## Appendix: Steady oxide thickness and silicon recess in an oxygen-containing overetch

### A.1 Model and conventions

An HBr/O₂ plasma etches polysilicon down to a gate oxide, and the overetch then exposes that oxide to ions of 50 eV. Oxygen driven through the film oxidises the silicon beneath it, while the plasma removes oxide from the top. The model is planar and uses these quantities:

- $d(t)$ is the oxide thickness, with $d(0)=d_0$.
- $s(t)$ is the depth of the silicon/oxide interface below its position at $t=0$, counted positive downward. It is the thickness of silicon consumed, called the recess, and $s(0)=0$.
- $g=k\,e^{-d/L}$ is the thickness of oxide grown per unit time. The constant $k$ is the growth rate at zero thickness, and $L$ is the length over which growth falls by a factor $e$.
- $r$ is the thickness of oxide removed per unit time, taken as constant while oxide is present.

Three premises close the model. Grown oxide and gate oxide have the same density $n_\mathrm{ox}$ of SiO₂ formula units. No silicon arrives from the plasma. Silicon leaves the wafer only as a constituent of removed oxide.

One formula unit of SiO₂ contains one silicon atom. If $n_\mathrm{Si}$ is the atomic density of silicon, growing a thickness $\Delta$ of oxide therefore consumes a thickness $b\Delta$ of silicon, with

$$b=\frac{n_\mathrm{ox}}{n_\mathrm{Si}} .\tag{A1}$$

The assumed densities $n_\mathrm{ox}=$ 2.2 × 10²² cm⁻³ and $n_\mathrm{Si}=$ 5.0 × 10²² cm⁻³ give $b=$ 0.44.

The removal rate follows from the ion flux $\Gamma$ and the mean number $Y$ of silicon atoms removed, within oxide, per incident ion:

$$r=\frac{Y\Gamma}{n_\mathrm{ox}} .\tag{A2}$$

For the model overetch, $\Gamma=$ 2 × 10¹⁵ cm⁻² s⁻¹ and $Y=$ 0.022 are assumed at the stated ion energy, so $r=$ 0.0200 nm/s. The growth parameters $k=$ 2 nm/s and $L=$ 0.6 nm are likewise assumed. The gate oxide starts at $d_0=$ 2 nm, and the overetch lasts 60 s. The numerical results below belong to this model system.

### A.2 Oxide thickness

Growth adds to the film and etching subtracts from it:

$$\frac{\mathrm{d}d}{\mathrm{d}t}=k\,e^{-d/L}-r .\tag{A3}$$

The substitution $u=e^{d/L}$ makes this equation linear. Since $\mathrm{d}u/\mathrm{d}t=(u/L)\,\mathrm{d}d/\mathrm{d}t$ and $u\,e^{-d/L}=1$,

$$\frac{\mathrm{d}u}{\mathrm{d}t}=\frac{k-ru}{L} .$$

The constant solution is $u=k/r$, and a deviation from it decays as $e^{-rt/L}$. With $u(0)=e^{d_0/L}$,

$$e^{d/L}=\frac{k}{r}+\left(e^{d_0/L}-\frac{k}{r}\right)e^{-rt/L} .\tag{A4}$$

For $k>r$ the thickness tends to

$$d_\infty=L\ln\frac{k}{r} ,\tag{A5}$$

from below if $d_0<d_\infty$ and from above if $d_0>d_\infty$. In the model overetch $d_\infty=$ 2.76 nm, and the decay time $L/r$ is 30 s. The film therefore thickens from its initial 2 nm and reaches 2.70 nm at the end of the overetch.

### A.3 A wrong derivation of the recess

**The argument in this section is wrong, and so is its result.** Quantities that come from it carry the subscript w.

Oxide growth consumes silicon in the ratio $b$. The film has changed in thickness by $d-d_0$, so the silicon consumed is taken to be $b$ times this change:

$$\frac{\mathrm{d}s_\mathrm{w}}{\mathrm{d}t}=b\,\frac{\mathrm{d}d}{\mathrm{d}t},\qquad s_\mathrm{w}=b\,(d-d_0)\qquad\text{(wrong)} .\tag{A6}$$

Once the oxide has reached its steady thickness, $\mathrm{d}d/\mathrm{d}t=0$. The argument concludes that silicon consumption has stopped and that the recess has settled at

$$s_\mathrm{w}(\infty)=b\left(L\ln\frac{k}{r}-d_0\right)\qquad\text{(wrong)} .\tag{A7}$$

For the model overetch this wrong result reads: a final recess of 0.336 nm, however long the plasma stays on, and a steady recess rate of zero.

### A.4 The symptom

A count of silicon atoms exposes the error. It is convenient to express each amount of silicon as the thickness of oxide that would contain it.

By time $t$, the silicon available to the oxide is that of the initial film, $d_0$, plus that supplied by the substrate, $s/b$. The same silicon must be found in the remaining film, $d$, and in the removed oxide, $rt$. Inserting the wrong recess into the supply gives

$$d_0+\frac{s_\mathrm{w}}{b}=d_0+(d-d_0)=d .$$

The supply covers the remaining film and nothing else. The removed oxide has no source. At the end of the overetch the entries are as follows.

| Entry, as oxide thickness | nm |
|---|---|
| Initial film | 2.00 |
| Substrate silicon according to (A6) | 0.70 |
| Supply, total | 2.70 |
| Remaining film | 2.70 |
| Removed oxide | 1.20 |
| Demand, total | 3.90 |

Demand exceeds supply by $rt=$ 1.20 nm.

A second sign appears when the initial film is thicker than $d_\infty$. Let $d_0$ be 4 nm with all other parameters unchanged. The film then thins to 3.16 nm during the overetch, and (A6) returns a recess of −0.371 nm. A negative recess means that the substrate has gained silicon, which the premises rule out: no silicon arrives from the plasma, and oxidation turns silicon into oxide without the reverse step.

### A.5 The faulty line

The fault lies in (A6), in the equation $\mathrm{d}s_\mathrm{w}/\mathrm{d}t=b\,\mathrm{d}d/\mathrm{d}t$. The ratio $b$ connects silicon consumption with oxide **growth**, $g$. The line applies it to the **net change** of thickness, $g-r$.

The two coincide for $r=0$, when all oxide that has grown is still in place. With removal present they differ by $r$. At the steady thickness the net change vanishes because growth equals removal, $g=r$, and not because growth is zero. A constant thickness therefore states that oxide is replaced as fast as it is removed, and each replacement consumes silicon.

### A.6 Mended derivation

The interface descends in proportion to growth:

$$\frac{\mathrm{d}s}{\mathrm{d}t}=b\,g=b\,k\,e^{-d/L} .\tag{A8}$$

By (A3), $g=\mathrm{d}d/\mathrm{d}t+r$. Hence

$$\frac{\mathrm{d}s}{\mathrm{d}t}=b\left(\frac{\mathrm{d}d}{\mathrm{d}t}+r\right),$$

and integration from $0$ to $t$ gives

$$s=b\,(d-d_0+rt) .\tag{A9}$$

This is the silicon count of Section A.4 with supply equal to demand. Its derivation used $g=\mathrm{d}d/\mathrm{d}t+r$ but not the exponential form of $g$, so (A9) holds for any growth law under the stated premises.

**Steady recess rate.** For $k>r$ the thickness tends to $d_\infty$, where $k\,e^{-d_\infty/L}=r$. Equation (A8) then gives

$$\frac{\mathrm{d}s}{\mathrm{d}t}\longrightarrow b\,r .\tag{A10}$$

With the assumed densities the silicon recesses steadily at 0.44 $r$, which is 0.00880 nm/s in the model overetch. The steady rate contains neither $k$ nor $L$. These two parameters set the thickness at which the balance is struck, while the removal rate sets how fast silicon is used up in maintaining it.

**Recess at any time.** Write $d=L\ln u$ and $rt=L\ln e^{rt/L}$ in (A9), and use (A4) for $u$:

$$s=bL\ln\left\{e^{-d_0/L}\,e^{rt/L}\left[\frac{k}{r}+\left(e^{d_0/L}-\frac{k}{r}\right)e^{-rt/L}\right]\right\} .$$

Multiplying out the braces leaves

$$s=bL\ln\left[1+\frac{k}{r}\,e^{-d_0/L}\left(e^{rt/L}-1\right)\right] .\tag{A11}$$

The argument of the logarithm exceeds 1 for every $t>0$, so the recess is positive for thin and thick initial films alike. For the film of 4 nm, (A11) gives 0.157 nm where the wrong formula gave a negative value.

**Limit without removal.** As $r\to0$, $(e^{rt/L}-1)/r\to t/L$, and (A11) becomes

$$s=bL\ln\left(1+\frac{kt}{L}\,e^{-d_0/L}\right) .$$

This is logarithmic growth, with $s=b(d-d_0)$. The faulty line is thus recovered in the one limit in which Section A.5 found it to hold.

**Long times.** For $k>r$, (A9) approaches the straight line

$$s\simeq b\,r\,t+b\,(d_\infty-d_0) .\tag{A12}$$

The wrong plateau (A7) is the intercept of this line. The wrong derivation keeps the contribution from the change of film thickness and loses the term that grows with time.

**Motion of the top surface.** Let $y=s-d$ be the depth of the oxide surface below the original interface. It is negative while the surface lies above that level. From (A3) and (A8),

$$\frac{\mathrm{d}y}{\mathrm{d}t}=b\,g-(g-r)=r-(1-b)\,g .$$

At $g=r$ this equals $b\,r$. Both faces of the oxide then descend at the same speed, and the film moves into the silicon at constant thickness. Removal lowers the surface at the rate $r$, and the expansion of silicon into oxide raises it at the rate $(1-b)r$.

**Condition on the rates.** A steady film of nonzero thickness requires $k>r$. For $k<r$ and $d_0>0$, setting $u=1$ in (A4) shows that the oxide vanishes at the finite time

$$t_\mathrm{b}=\frac{L}{r}\ln\frac{e^{d_0/L}-k/r}{1-k/r} .$$

Equations (A4), (A9) and (A11) then apply up to $t_\mathrm{b}$. Beyond it the premise that oxide is present to be removed at the rate $r$ no longer holds.

### A.7 Size of the error in the model overetch

Subtracting (A6) from (A9) gives the missing recess:

$$s-s_\mathrm{w}=b\,r\,t=\frac{Y\Gamma t}{n_\mathrm{Si}} .\tag{A13}$$

The last form follows from (A1) and (A2). It is the number of silicon atoms removed per unit area, divided by the atomic density of silicon. The growth parameters and the initial thickness have dropped out, so the error depends on them at no time during which oxide is present.

| Time (s) | Oxide $d$ (nm) | Wrong recess $s_\mathrm{w}$ (nm) | Recess $s$ (nm) | Missing recess (nm) |
|---|---|---|---|---|
| 30 | 2.58 | 0.255 | 0.519 | 0.264 |
| 60 | 2.70 | 0.309 | 0.837 | 0.528 |
| 120 | 2.76 | 0.332 | 1.388 | 1.056 |

At the end of the 60 s overetch the recess is 0.837 nm, against 0.309 nm from the wrong derivation. The missing 0.528 nm amounts to 63% of the recess. As the overetch is prolonged, this share tends to the whole, because $s_\mathrm{w}$ stays bounded while $s$ grows without limit.

The recess rate itself falls during the overetch. It starts at $b\,k\,e^{-d_0/L}=$ 0.0314 nm/s and decreases toward $b\,r=$ 0.00880 nm/s as the film thickens. The wrong derivation subtracts $b\,r$ from the rate at every moment, and so turns the approach to a steady recess into an approach to rest.

The slip also changes the answer to a design question. Suppose that the recess may not exceed $s_\mathrm{max}=$ 0.5 nm. Solving (A11) for the time gives

$$t_\mathrm{max}=\frac{L}{r}\ln\left[1+\frac{r}{k}\,e^{d_0/L}\left(e^{s_\mathrm{max}/(bL)}-1\right)\right] ,\tag{A14}$$

which is 28.5 s for the model overetch. The wrong plateau of 0.336 nm lies below the allowance and would permit an overetch of any length. The planned 60 s in fact exceeds the permitted time.

The recess is plotted against overetch time for the model overetch, with $d_0=$ 2 nm, $k=$ 2 nm/s, $L=$ 0.6 nm, $r=$ 0.0200 nm/s and $b=$ 0.44 held fixed. The mended curve crosses the allowance of 0.5 nm at 28.5 s and goes on rising toward the straight line (A12), while the wrong curve levels off below the allowance.

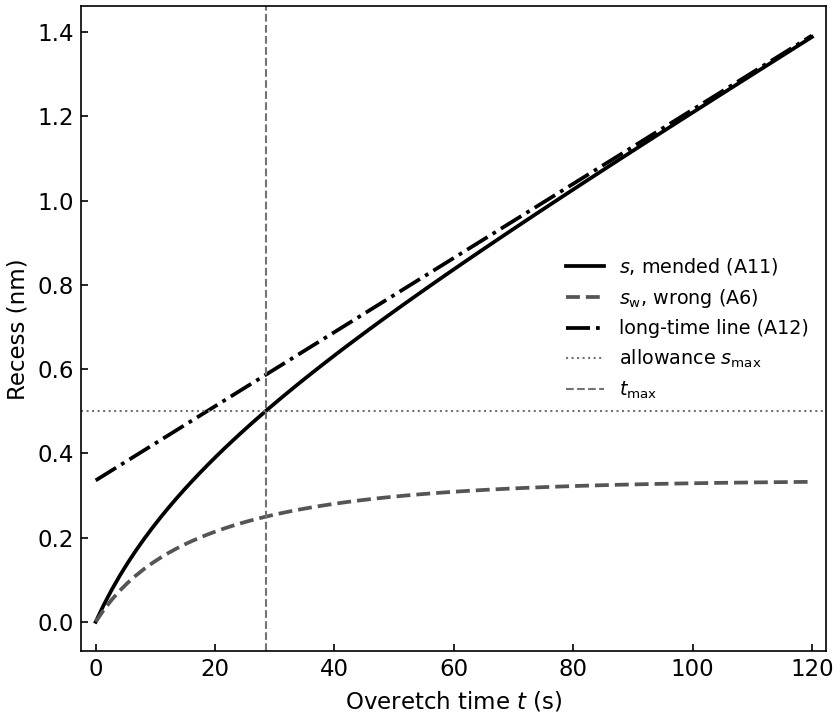

A thickness reading alone cannot reveal this. If the oxide has equal thickness at two times separated by $\Delta t$, (A9) gives a recess of $b\,r\,\Delta t$ between them. The removal rate and the elapsed time are needed to turn an unchanged thickness into the amount of silicon lost.